# First-order width immunity at half pitch

**Result.** Parallel lines of width $w$ stand at fixed pitch $p$, and their resistivity does not depend on $w$. The lateral part of RC is proportional to $1/[w(p-w)]$, while the vertical plate part does not depend on $w$. RC is therefore smallest at $w=p/2$. Width errors shared by all lines leave it unchanged to first order there. If such errors have zero mean and standard deviation $s$, they raise the mean lateral part by the fraction $4s^2/p^2$, to leading order in the size of the errors relative to $p$.

## Comment 1. What is held fixed

Take an array of ruthenium lines at a pitch of 24 nm, with a width deviation of 1 nm. Each line has a rectangular section of width $w$ and thickness $t$, and the gap to each neighbour is $g=p-w$. The metal enters through its resistivity $\rho$, a constant of the model that cancels from every ratio below.

The line faces one neighbour on each side, and one conducting plate at distance $h$ above and another at distance $h$ below. A single permittivity $\varepsilon$ fills the space between conductors. Each facing pair of surfaces counts as a parallel-plate capacitor. For now, neighbours and plates stay at fixed potential.

Per unit length, the resistance and the two capacitances are

$$r=\frac{\rho}{wt},\qquad c_{\rm lat}=\frac{2\varepsilon t}{p-w},\qquad c_{\rm ver}=\frac{2\varepsilon w}{h}.$$

Here RC means the product $r(c_{\rm lat}+c_{\rm ver})$, which is multiplied by the square of the length for a whole uniform line. Its two parts are

$$L(w)=r\,c_{\rm lat}=\frac{2\rho\varepsilon}{w(p-w)},\qquad V=r\,c_{\rm ver}=\frac{2\rho\varepsilon}{th}.$$

The thickness cancels from $L$ because it divides the resistance and multiplies the sidewall area. The width cancels from $V$ because it divides the resistance and multiplies the plate area. Thus $V$ shifts the curve of RC against $w$ upward without moving its minimum.

Write $w=p/2+\delta$. The error $\delta$ is the same for all lines of one array and constant along their length, and the mean is taken over many such arrays. It satisfies $\langle\delta\rangle=0$, $\langle\delta^2\rangle=s^2$ and $|\delta|\le b<p/2$. The bound $b$ keeps both the metal and the gap from vanishing.

## Comment 2. First derivation: completing the square

This route uses algebra and inequalities, without derivatives. Substitution gives

$$w(p-w)=\left(\frac p2+\delta\right)\left(\frac p2-\delta\right)=\frac{p^2}{4}-\delta^2 .$$

The product on the left is largest at $\delta=0$ and smaller at every other allowed $\delta$. Its reciprocal is therefore smallest at $w=p/2$. Since $V$ is constant, the whole RC has its minimum there too.

Let $L_0=L(p/2)=8\rho\varepsilon/p^2$. Division gives

$$\frac{L}{L_0}=\frac{1}{1-x},\qquad x=\frac{4\delta^2}{p^2}.$$

The error enters through its square, so no term linear in $\delta$ exists. This is the first-order immunity.

For the mean, use the identity

$$\frac1{1-x}=1+\frac{x}{1-x}.$$

The bound on the error gives $0\le x\le 4b^2/p^2<1$. The denominator $1-x$ then lies between $1-4b^2/p^2$ and 1, so

$$x\le\frac{L}{L_0}-1\le\frac{x}{1-4b^2/p^2}.$$

Averaging keeps the inequalities, and $\langle x\rangle=4s^2/p^2$. Therefore

$$\frac{4s^2}{p^2}\le\frac{\langle L\rangle}{L_0}-1\le\frac{4s^2}{p^2-4b^2}.$$

The ratio of the upper bound to the lower one is $1/(1-4b^2/p^2)$, which tends to 1 as $b/p\to0$. The fractional rise is thus $4s^2/p^2$ to leading order, whatever the shape of the distribution.

For the array at hand, the lower bound is 0.694 %. With an assumed largest error $b$ of 3 nm, the upper bound is 0.741 %.

## Comment 3. Second derivation: slope and curvature

This route starts again from $L(w)$ and uses calculus. Put $\beta=2\rho\varepsilon$ and split the function into partial fractions:

$$L(w)=\frac{\beta}{w(p-w)}=\frac{\beta}{p}\left(\frac1w+\frac1{p-w}\right).$$

The first two derivatives are

$$L'(w)=\frac{\beta}{p}\left[-\frac1{w^2}+\frac1{(p-w)^2}\right],\qquad
L''(w)=\frac{2\beta}{p}\left[\frac1{w^3}+\frac1{(p-w)^3}\right].$$

Between $w=0$ and $w=p$ both terms of $L''$ are positive, so $L$ is strictly convex. Its slope vanishes when $w=p-w$, that is, at $w=p/2$. A strictly convex function has at most one stationary point, and such a point is its global minimum. Because $V'=0$, the minimum of the whole RC is at the same width.

At half pitch $L_0=4\beta/p^2$, and the curvature is

$$L''\!\left(\frac p2\right)=\frac{2\beta}{p}\cdot2\left(\frac2p\right)^3=\frac{8}{p^2}\,L_0 .$$

The third derivative is

$$L'''(w)=\frac{6\beta}{p}\left[-\frac1{w^4}+\frac1{(p-w)^4}\right],$$

which vanishes at $p/2$. A skewed distribution therefore adds no third-order term. Taylor's theorem with the fourth-order remainder gives

$$\frac{L(p/2+\delta)}{L_0}=1+\frac{4\delta^2}{p^2}+\frac{\delta^4}{L_0}D(\xi),\qquad
D(w)=\frac{\beta}{p}\left[\frac1{w^5}+\frac1{(p-w)^5}\right],$$

with $\xi$ between $p/2$ and $p/2+\delta$. Here $D$ is the fourth derivative of $L$ divided by the factorial of four.

The bracket in $D$ is convex and symmetric about $p/2$, so for $|\delta|\le b$ it is largest at the ends of the interval. Also $\langle\delta^4\rangle\le b^2s^2$. With $\beta/L_0=p^2/4$, the mean obeys

$$0\le\frac{\langle L\rangle}{L_0}-1-\frac{4s^2}{p^2}\le
\frac{p\,b^2s^2}{4}\left[\frac1{(p/2+b)^5}+\frac1{(p/2-b)^5}\right].$$

Divided by $4s^2/p^2$, the right-hand side tends to zero as $b/p\to0$. This proves the leading term a second time.

With the same assumed $b$, this route places the rise between 0.694 % and 0.793 %. The remainder estimate is looser here than the bound from completing the square.

## Comment 4. What each route assumes

Both routes use the geometry of Comment 1: fixed pitch, constant resistivity, parallel-plate capacitances and a width error shared by all lines. Both require a bounded error with zero mean.

**Completing the square** further needs the lateral part to be the reciprocal of the quadratic $w(p-w)$. In return it gives bounds for every $b<p/2$, without differentiation.

**Slope and curvature** further needs derivatives up to the fourth that are continuous on the interval of errors. It does not need the quadratic form to find the leading term. For another smooth positive lateral law $F(w)$ with a minimum at $w_0$, the same expansion gives a fractional rise of $s^2F''(w_0)/[2F(w_0)]$ to second order.

The bound on the error has a purpose. Suppose the probability density were continuous and positive at zero gap. The mean of $1/g$ would then contain $\int dg/g$ down to $g=0$, which diverges. An untruncated normal distribution therefore has no finite mean lateral RC in this model, however small its standard deviation.

A check with a definite distribution is an error spread evenly over $-\sqrt3\,s\le\delta\le\sqrt3\,s$, whose standard deviation is $s$. With $a=2\sqrt3\,s/p$, integration gives

$$\frac{\langle L\rangle}{L_0}=\frac1{2a}\int_{-a}^{a}\frac{du}{1-u^2}=\frac{\operatorname{artanh}a}{a}=1+\frac{a^2}{3}+\dots$$

The term $a^2/3$ equals $4s^2/p^2$. For the present array the full expression gives a rise of 0.703 %, which lies between the bounds of Comment 2.

## Comment 5. Immunity of the product, not of its factors

Put $u=2\delta/p$. Relative to half pitch, the resistance is $1/(1+u)$ and the lateral capacitance is $1/(1-u)$. Their first-order changes are $-u$ and $+u$, which cancel in the product.

The values of the resistance, the lateral capacitance and their product, each relative to half pitch, are plotted against the line width $w$ at a fixed pitch of 24 nm. The two factors cross at $w=p/2$ with opposite slopes, and the product has its flat minimum there.

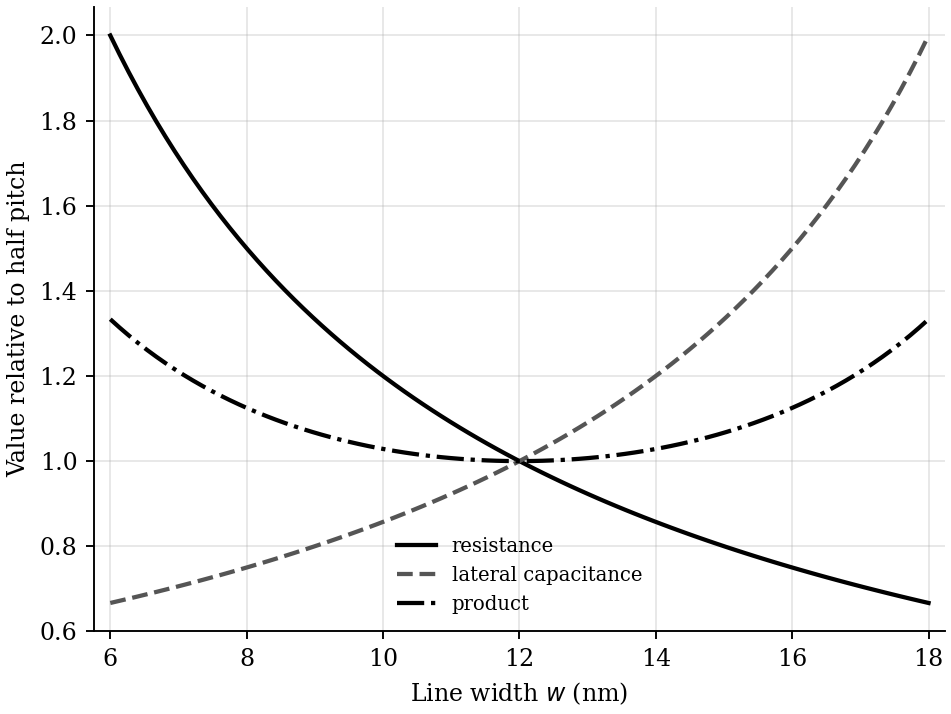

Let every line be wider by 1 nm. The resistance falls by 7.69 % and the lateral capacitance rises by 9.09 %. Their product rises by 0.699 %.

The mean shows the same compensation. To second order each factor has a mean of $1+\langle u^2\rangle$, and their covariance is $-\langle u^2\rangle$. The mean product is therefore

$$1+2\langle u^2\rangle-\langle u^2\rangle=1+\langle u^2\rangle=1+\frac{4s^2}{p^2}.$$

Averaging resistance and capacitance separately and then multiplying would double the fraction.

## Comment 6. The fraction of the whole RC

The fraction $4s^2/p^2$ refers to the lateral part. To find the rise of the whole, let the line swing by $\Delta U$ and both neighbours by $\Delta U_n$ at the same time. The charge drawn through the lateral capacitance is proportional to $\Delta U-\Delta U_n$. Charge divided by the line's own swing thus gives an effective lateral capacitance $m\,c_{\rm lat}$, with

$$m=1-\frac{\Delta U_n}{\Delta U}.$$

Quiet neighbours have $m=1$, neighbours with an equal and opposite swing have $m=2$, and neighbours that move in step have $m=0$. The whole RC is $mL+V$. For $m>0$ its minimum stays at $p/2$, and for $m=0$ it does not depend on the width.

At half pitch the ratio of the vertical to the lateral part is

$$q=\frac V{L_0}=\frac{(p/2)^2}{th}.$$

The fractional rise of the mean whole RC is then, to leading order,

$$\frac{m}{m+q}\,\frac{4s^2}{p^2}.$$

With an assumed thickness $t$ of 30 nm and an assumed plate distance $h$ of 30 nm, $q$ is 0.160. The rise is 0.599 % for quiet neighbours and 0.643 % for opposite switching. Opposite switching brings the figure closer to the lateral fraction because it gives the lateral part more weight.

## Comment 7. Errors that differ from line to line

Now let the centres of the lines stay on the pitch while each width has its own error. Call the errors $\delta_0$ for the line considered, and $\delta_l$ and $\delta_r$ for its neighbours. Half of each width error enters a gap, so

$$g_l=\frac p2-\frac{\delta_0+\delta_l}{2},\qquad g_r=\frac p2-\frac{\delta_0+\delta_r}{2}.$$

The lateral part relative to half pitch becomes

$$\frac{L}{L_0}=\frac{1}{1+2\delta_0/p}\cdot\frac12\left[\frac1{1-(\delta_0+\delta_l)/p}+\frac1{1-(\delta_0+\delta_r)/p}\right].$$

Expansion to second order gives

$$\frac{L}{L_0}=1-\frac{\delta_0}{p}+\frac{\delta_l+\delta_r}{2p}+\frac{3\delta_0^2+\tfrac12(\delta_l^2+\delta_r^2)}{p^2}+\dots$$

For equal errors the linear terms cancel and the quadratic term is $4\delta^2/p^2$, as before. For unequal errors the linear terms generally survive. The immunity thus belongs to the shared error.

If this line alone is wider by 1 nm, its lateral RC falls by 3.68 %. Its resistance responds to the full error, while each gap takes up half of it.

The mean behaves differently. The linear terms average to zero, and the quadratic term contains no products of different errors. With equal standard deviations $s$, the mean fractional rise is again

$$\frac{3s^2+s^2}{p^2}=\frac{4s^2}{p^2},$$

whatever the correlation between the lines.

The correlation does enter the spread. If each pair of errors has correlation coefficient $\kappa$, the first-order standard deviation of $L/L_0$ is

$$\frac sp\sqrt{\frac{3(1-\kappa)}{2}}.$$

For independent errors, $\kappa=0$, it is 5.10 % in the present array. This exceeds the mean rise of 0.694 %. For fully shared errors, $\kappa=1$, it vanishes.

## Comment 8. Errors that vary along the line

Divide the length into $N$ equal segments. Within a segment all lines share one error, and errors in different segments are independent with the same distribution. Let RC now mean the total resistance times the total lateral capacitance.

The product contains $N^2$ pairs of a segment resistance and a segment capacitance. In $N$ pairs both factors come from the same segment, and the mean fractional rise is $\langle u^2\rangle$. In the other $N(N-1)$ pairs the factors are independent, and the rise is $2\langle u^2\rangle$ to second order. The average over all pairs is

$$\left[\frac1N+2\left(1-\frac1N\right)\right]\langle u^2\rangle=\left(2-\frac1N\right)\frac{4s^2}{p^2}.$$

One segment returns the original result. As $N$ grows, the rise tends to $8s^2/p^2$, which is 1.39 % here. The first-order change still cancels for each set of errors, because both totals depend to first order on the same average of $\delta$ along the line.

## Comment 9. A mean offset and a width-dependent resistivity

If the shared error has a mean $\mu$ instead of zero, then $\langle\delta^2\rangle=s^2+\mu^2$. The first derivation then gives a leading rise of $4(s^2+\mu^2)/p^2$ relative to half pitch. An offset equal to the standard deviation doubles the fraction.

If the resistivity depends on width, both parts of RC carry the factor $\rho(w)$. Their geometric factors have zero slope at half pitch, so there

$$\frac{d\ln(\mathrm{RC})}{dw}=\frac{d\ln\rho}{dw}.$$

Where $\rho$ falls with increasing width, a slight widening beyond $p/2$ lowers RC. First-order immunity at half pitch thus requires the slope of $\rho(w)$ to vanish there, which constant resistivity ensures.